Appendix: Thermal expansion, heat capacity and diffusivity from the curvature and final temperature of a flashed wafer

Premises and forward model

A free plate of thickness d absorbs the fluence F (energy per area) instantaneously and uniformly at its front face, z = 0, and loses no heat. The diffusivity D, heat capacity per volume ρc, linear expansion coefficient A and biaxial modulus are constant. Bending is elastic, quasi-static and of small deflection. Curvature κ is positive when the flashed face is convex.

For t > 0, the heat equation with zero flux at both faces gives the temperature rise

θ(z,t) = [F/(ρcd)] [1 + 2 Σₙ cos(nπz/d) exp(−n²π²Dt/d²)], n = 1, 2, 3, …

The in-plane strain is ε₀ − κ(z − d/2), and the stress is proportional to this strain minus Aθ. Zero bending moment then requires

κ = (A/I) ∫₀ᵈ θ (d/2 − z) dz, I = ∫₀ᵈ (z − d/2)² dz = (2/3)(d/2)³.

The integral of cos(nπz/d)(d/2 − z) is 2d²/(n²π²) for odd n and zero for even n ≥ 2. The uniform term gives zero as well. Hence

κ(t) = K S(x), K = 48AF/(π²ρcd²), x = π²Dt/d²,
S(x) = Σ n⁻² exp(−n²x), n = 1, 3, 5, …

Since S(0) = π²/8, the curvature starts at 6AF/(ρcd²). Its last surviving term decays with the time constant d²/(π²D).

Problem

A disc of radius 5 mm from a model gallium arsenide wafer has d = 600 ± 2 µm and absorbs F = 8 ± 0.1 J/cm². The following readings were made up for this exercise and rounded as data are:

κ₀ = 3.263 m⁻¹ at t₀ = 0.2 ms
κ₁ = 0.916 m⁻¹ at t₁ = 2 ms
κ₂ = 0.232 m⁻¹ at t₂ = 4 ms
θ∞ = 74.1 ± 0.4 K, the uniform rise reached as t → ∞

Each curvature has a standard uncertainty of 0.002 m⁻¹. All ± values are standard uncertainties, the errors are independent, and the times are taken as exact. Find D, ρc and A from κ₁, κ₂ and θ∞, and use κ₀ as a check.

Solution

At t₁ and t₂ keep the n = 1 term. With L = ln(κ₁/κ₂) and s = t₁/(t₂ − t₁),

D = d²L/[π²(t₂ − t₁)],
K = κ₁(κ₁/κ₂)ˢ.

Curvature contains A and ρc only as the quotient A/(ρc). The final temperature separates them:

ρc = F/(dθ∞),
A = π²ρcd²K/(48F) = π²dK/(48θ∞).

The fluence cancels from A. The data give L = 1.373 and K = 3.617 m⁻¹.

The omitted terms, relative to the one kept, are at most (π²/8 − 1) exp(−8x), because n² − 1 ≥ 8 for odd n ≥ 3. At t₁, with the inferred D, this bound is 4.0 × 10⁻⁶; at t₂ it is smaller still.

Propagation of errors

Write r₁, r₂, r_d, r_F and r_θ for the relative standard uncertainties of κ₁, κ₂, d, F and θ∞. To first order in the errors, differentiating the logarithms gives

δD/D = 2δd/d + (δκ₁/κ₁ − δκ₂/κ₂)/L,
δ(ρc)/(ρc) = δF/F − δd/d − δθ∞/θ∞,
δA/A = δd/d + (1 + s)δκ₁/κ₁ − sδκ₂/κ₂ − δθ∞/θ∞.

Independent errors add in quadrature:

(u_D/D)² = 4r_d² + (r₁² + r₂²)/L²,
(u_ρc/ρc)² = r_F² + r_d² + r_θ²,
(u_A/A)² = r_d² + (1 + s)²r₁² + s²r₂² + r_θ².

The parameters of the model wafer are therefore

D = 0.2505 ± 0.0023 cm²/s,
ρc = 1.799 ± 0.025 J/(cm³ K),
A = 6.02 ± 0.07 µm/(m K).

D and A share the errors of κ₁, κ₂ and d. Their relative covariance is 2r_d² + [(1 + s)r₁² + sr₂²]/L, which gives a correlation coefficient of 0.78. A reading κ₂ that is too low raises both values.

Check with the early reading

At t₀ the argument of S is x₀ = Lt₀/(t₂ − t₁), in which d has cancelled. The full series predicts KS(x₀) = 3.274 m⁻¹. With g = x₀ Σ exp(−n²x₀)/S(x₀), summed over odd n, the relative error of the prediction is

(1 + s − g/L)δκ₁/κ₁ − (s − g/L)δκ₂/κ₂.

Combined with the uncertainty of κ₀ itself, this gives the difference between prediction and reading a standard uncertainty of 0.028 m⁻¹. The actual difference, 0.011 m⁻¹, is smaller. The n = 1 term alone would give 3.153 m⁻¹, which misses the reading by more than three times that uncertainty. The early reading thus supports the full series with the inferred parameters.

Curvature κ is plotted against time t for the full series and for its n = 1 term alone, both with d = 600 µm and the inferred K = 3.617 m⁻¹ and D = 0.2505 cm²/s, together with the three readings. The curves differ only at early times, where the reading κ₀ lies close to the full series and above the single term. They have merged well before t₁, so κ₁ and κ₂, which fix the parameters, lie on both.

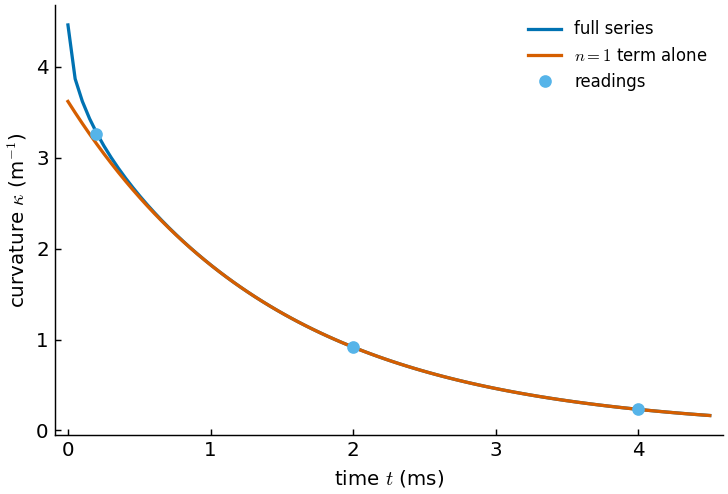

The inferred initial curvature is 4.46 m⁻¹. Over the disc radius a it produces a sag κa²/2 of 56 µm, less than a tenth of the thickness, in keeping with the small-deflection premise. The late decay time is 1.46 ms.